# Scaling between tin spectra of different optical depth

Two tin-droplet plasmas are driven by Nd:YAG pulses lasting 5 ns and 15 ns. Label them 1 and 2. Along the viewed ray each is uniform, no radiation enters from behind, and conditions stay fixed while light crosses.

At each wavelength both have the same source function $B>0$. Their absorption coefficients $\alpha_j>0$, net of stimulated emission, share one spectral shape. With path length $\ell_j$, the optical depth is $\tau_j=\alpha_j\ell_j$, and $a=\tau_2/\tau_1$ is independent of wavelength.

## 1. Dimensions first

**Predict:** how many dimensionless groups can be formed from $L,B,\alpha,\ell$?

Radiance and length are the two independent dimensions, so four quantities leave two groups:

$$y=\frac{L}{B}=F(\tau).$$

The transfer equation $dL/dx=\alpha(B-L)$, with $L(0)=0$, fixes $F$:

$$L=\int_0^\ell \alpha B e^{-\alpha(\ell-x)}dx=B(1-e^{-\tau}).$$

**Predict:** what remains when $\tau_1$ is eliminated?

Since $e^{-\tau_2}=(e^{-\tau_1})^a$,

$$\boxed{y_2=1-(1-y_1)^a},\qquad a=\frac{\ln(1-y_2)}{\ln(1-y_1)}.$$

With $B$ and $a$ known, spectrum 1 predicts spectrum 2. With $B$ known and $a$ unknown, both radiances at one wavelength give $a$; other wavelengths then test the shared shape.

## 2. Small and large reference signal

**Predict:** does doubling a small depth exactly double the radiance?

Expand at fixed $a$ for $y_1\to0$:

$$y_2=a y_1-\frac{a(a-1)}2y_1^2+O(y_1^3).$$

The relative correction to proportionality is $-(a-1)y_1/2$. For $a>1$ it is negative: self-absorption removes part of the gain.

At the other end, $y_1\to1$, use the deficit from saturation:

$$1-y_2=(1-y_1)^a.$$

Thus $y_2=1$ is the leading term and $-(1-y_1)^a$ is its correction.

## 3. Small, near-unit and large depth ratio

**Predict:** which depth responds most strongly to a slight change of $a$ from 1?

At fixed $\tau_1$,

$$y_2=y_1+(a-1)\tau_1e^{-\tau_1}-\frac{(a-1)^2}{2}\tau_1^2e^{-\tau_1}+\cdots .$$

The first-order response peaks at $\tau_1=1$. For $a\to0$ instead,

$$y_2=a\tau_1-\frac{a^2\tau_1^2}{2}+\cdots .$$

For $a\to\infty$ at fixed $y_1>0$, $y_2\to1$ with correction $-e^{-a\tau_1}$. If $y_1$ shrinks so that $s=ay_1$ stays fixed, saturation is incomplete:

$$y_2=1-e^{-s}+\frac{s^2e^{-s}}{2a}+O(a^{-2}).$$

## 4. Locate the crossovers

Define each thin-to-thick crossover by $\tau_j=1$, and take $a>1$; exchanging the labels replaces $a$ by $1/a$. Plasma 2 crosses at $\tau_1=1/a$, plasma 1 at $\tau_1=1$.

**Predict:** where is the gap $y_2-y_1$ largest?

Setting the derivative of $e^{-\tau_1}-e^{-a\tau_1}$ to zero gives

$$\tau_1^*=\frac{\ln a}{a-1},\qquad (y_2-y_1)_{\max}=a^{-1/(a-1)}\left(1-\frac1a\right).$$

Because $1-1/a<\ln a<a-1$, this maximum lies between the two crossovers.

The gap $y_2-y_1$ has a single maximum between the two marked crossovers and falls toward zero on both sides. It is plotted with $y_1$ and $y_2$ against $\tau_1$, at a fixed depth ratio $a=$ 3. On the thin side both radiances are still small, while on the thick side both approach saturation.

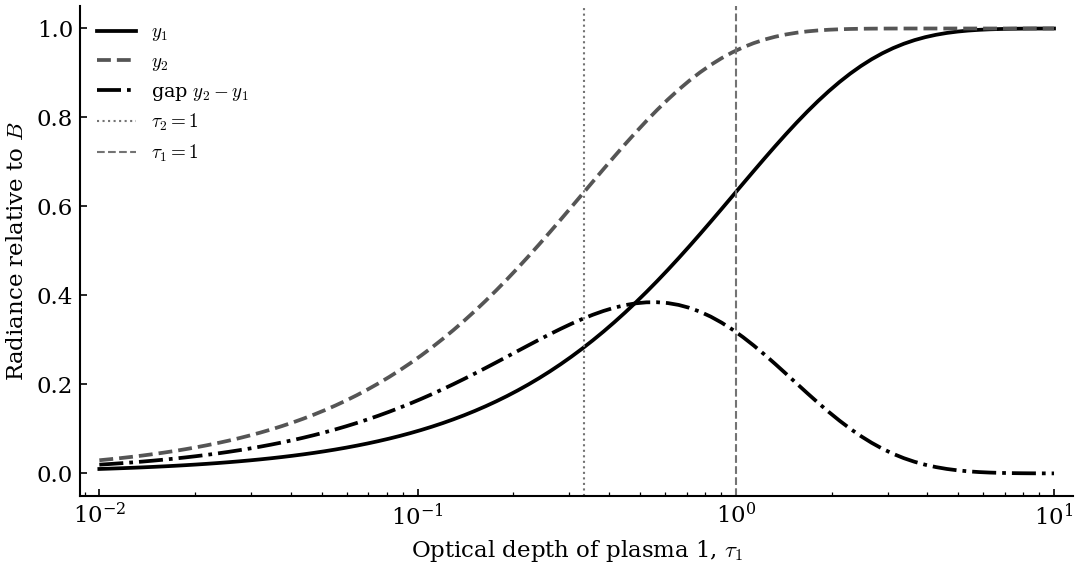

## 5. Numbers for the two pulses

Take a model in which $\alpha$ is equal for both plasmas and path length is assumed proportional to pulse duration. Then $a=$ 3. The crossovers fall at $y_1=$ 0.283 for plasma 2 and $y_1=$ 0.632 for plasma 1. The largest gap is 0.385, at $\tau_1=$ 0.549.

Three assumed reference depths sample the regimes:

| Position | $\tau_1$ | $y_1$ | $y_2$ | Two-term small-$y_1$ estimate |
|---|---:|---:|---:|---:|
| Wing | 0.05 | 0.0488 | 0.139 | 0.139 |
| Shoulder | 0.4 | 0.330 | 0.699 | 0.663 |
| Peak | 1.5 | 0.777 | 0.989 | 0.520 |

For an absolute scale, place the shoulder at 13.5 nm and assume local thermodynamic equilibrium with $k_BT=$ 30 eV. Per unit wavelength,

$$B=\frac{2hc^2}{\lambda^5}\frac1{e^{hc/(\lambda k_BT)}-1}.$$

This gives $B=$ 1.30 × 10⁹, $L_1=$ 4.30 × 10⁸ and $L_2=$ 9.12 × 10⁸, all in W cm⁻² nm⁻¹ sr⁻¹.

## 6. Choose a wavelength for finding $a$

**Predict:** is the bright peak the best choice?

Let $B$ and $\tau_1$ be known, and let $y_2$ carry a small error $\delta$ of equal size at every wavelength. Differentiating $a=-\ln(1-y_2)/\tau_1$ gives, to first order,

$$\frac{|\delta a|}{a}=\delta\,\frac{e^{\tau_2}}{\tau_2}.$$

The minimum, $e\delta$, lies at $\tau_2=1$. For an assumed $\delta=$ 0.001, the fractional error is 0.00272 there and 0.0200 at the model peak. Under these premises, the depth ratio is best read where plasma 2 crosses from thin to thick.